# Deleting the phases does not give you a better real solution

You took the black diamond at zero energy as proof that real orbitals are always good enough: remove the phases, and the kinetic energy drops. For one particle, that argument is sound. For two fermions, you also have to check where the diamond sits along the horizontal axis.

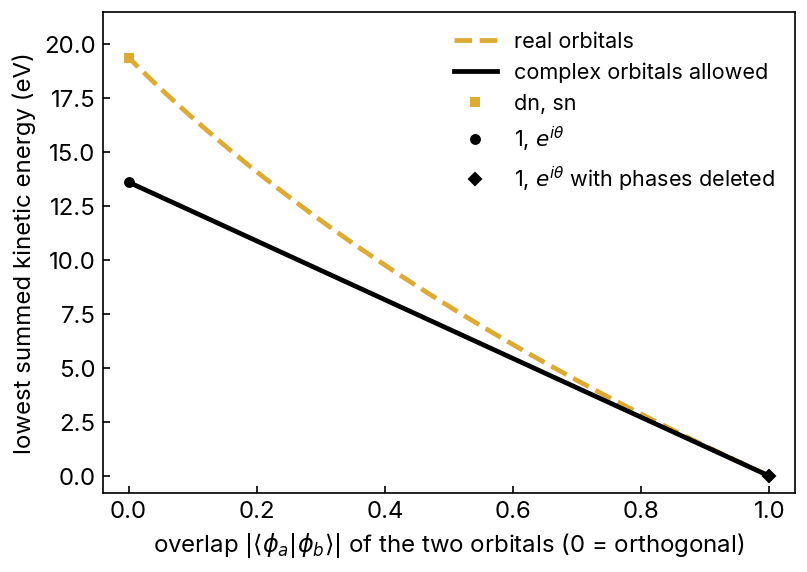

The figure describes a model: two same-spin, non-interacting fermions on a ring of radius 1 bohr, with normalized orbitals whose densities must add up to a uniform one. The black circle is the pair $1, e^{i\theta}$, where $\theta$ is the angle around the ring. Deleting the phases carries it down to the diamond, but also all the way across to the right. There the two orbitals are identical, and the Slater determinant built from them vanishes. The diamond is not a state of two fermions.

The fair comparison is on the left edge, where the orbitals are orthogonal and the plotted sum is the determinant's kinetic energy. Read off the yellow square and the black circle: insisting on real orbitals raises the minimum by about two fifths.

Now follow the gap between the curves. Near the right edge it is negligible, and at overlap 0.5 it is still only about 1 eV. At zero overlap it is more than five times that. So the penalty comes from combining real orbitals with orthogonality. Two real orbitals can be orthogonal only if their product changes sign, so at least one needs nodes, and the other must fill in the missing density. The complex pair becomes orthogonal through phase alone, with both densities flat.

**When can you keep real orbitals?** They suffice if your density is that of a nondegenerate ground determinant in a real local potential without a magnetic field. Three same-spin fermions on this ring, again with uniform density, are such a case. With a partly filled degenerate shell, as here, let the orbitals be complex if you are searching over single determinants. A real-orbital search may converge cleanly and still miss the minimum.